## Bus resistance of a protected CMOS input

**Lecturer:** An unpowered 3.3 V CMOS input has a diode from pad to VDD, a diode from VSS to pad, and a clamp from VDD to VSS. A capacitor charged to 2000 V discharges into the pad through $R_H=1500\ \Omega$: the human-body model, with no inductance. The VSS pin is grounded, and all voltages refer to it. The model's parameters are assumed:

| Element | Voltage | Resistance |
|---|---|---|
| Upper diode | $V_D=0.8$ V | $R_D=0.5\ \Omega$ |
| Clamp, on | $V_C=1.0$ V | $R_C=1.0\ \Omega$ |
| VDD bus, diode to clamp | – | 2.5 Ω |
| VSS bus, clamp to pin | – | 1.0 Ω |

The pad fails at an assumed $V_f=8.0$ V. Find the bus-resistance budget. Does this layout survive?

**Student:** Why not send the current through the lower diode?

**Lecturer:** A positive pad reverse-biases it, and we take its current as zero below $V_f$. We also neglect on-chip capacitance and clamp turn-on delay. One current $I$ then flows through upper diode, VDD bus, clamp and VSS bus. Each conducting device drops a fixed voltage plus a resistive one:

$$V_{pad}=V_D+V_C+I(R_D+R_C+R_{bus}).$$

Requiring $V_{pad}<V_f$ and dividing by $I>0$ gives

$$R_{bus}<\frac{V_f-V_D-V_C}{I}-R_D-R_C.$$

**Student:** My VDD bus is 2.5 Ω. Surely that is $R_{bus}$?

**Lecturer:** The current must also return to the grounded pin, so the VSS bus counts:

$$R_{bus}=2.5\ \Omega+1.0\ \Omega=3.5\ \Omega.$$

**Student:** And the peak current?

**Lecturer:** The capacitor voltage $V_0$ is highest at the start, so the current peaks there. Since $I=(V_0-V_{pad})/R_H$ and $V_{pad}>0$, an upper bound is

$$I_0=\frac{V_0}{R_H}=\frac{2000\ \mathrm{V}}{1500\ \Omega}=1.333\ \mathrm{A}.$$

The budget is therefore

$$R_{max}=\frac{(8.0-0.8-1.0)\ \mathrm{V}}{1.333\ \mathrm{A}}-0.5\ \Omega-1.0\ \Omega=3.15\ \Omega.$$

The true current is below $I_0$, so $R_{bus}\le R_{max}$ guarantees survival.

**Student:** Guarantees, yes. But you overstated the current. Exceeding your budget doesn't prove that my layout fails.

**Lecturer:** Correct, so solve the whole loop. Substituting $V_{pad}$ into $V_0=IR_H+V_{pad}$ gives

$$I=\frac{V_0-V_D-V_C}{R_H+R_D+R_C+R_{bus}}=1.3277\ \mathrm{A}.$$

Then

$$V_{pad}=V_D+V_C+I(R_D+R_C+R_{bus})=8.44\ \mathrm{V}>8.0\ \mathrm{V}.$$

Your layout fails.

**Student:** Where is the true limit, then?

**Lecturer:** Raising $R_{bus}$ lowers $I$, so $V_{pad}=V_0-IR_H$ rises. It reaches $V_f$ once, at $I_f=(V_0-V_f)/R_H=1.3280$ A. Putting $I_f$ into the budget formula gives 3.17 Ω; survival requires less than this.

$R_{bus}$ is varied in the plot of the peak $V_{pad}$ from the whole loop, with $V_0=2000$ V, $R_H=1500\ \Omega$ and the diode and clamp parameters held fixed. The curve crosses $V_f$ between the two marked resistances: your VDD bus alone, 2.5 Ω, would lie on the safe side, but both buses together, 3.5 Ω, lie beyond the limit.

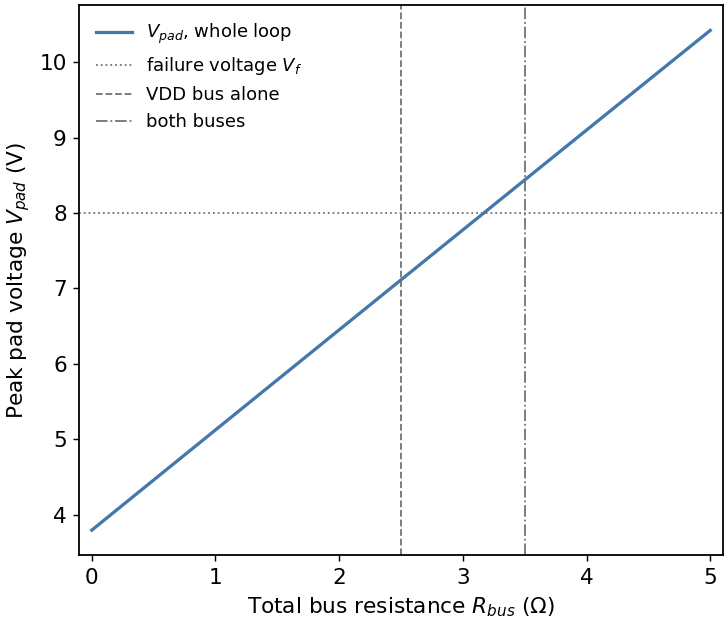

**Student:** So what do I change?

**Lecturer:** Remove at least 0.35 Ω from the two buses together. That brings $R_{bus}$ within the guaranteed budget of **3.15 Ω**.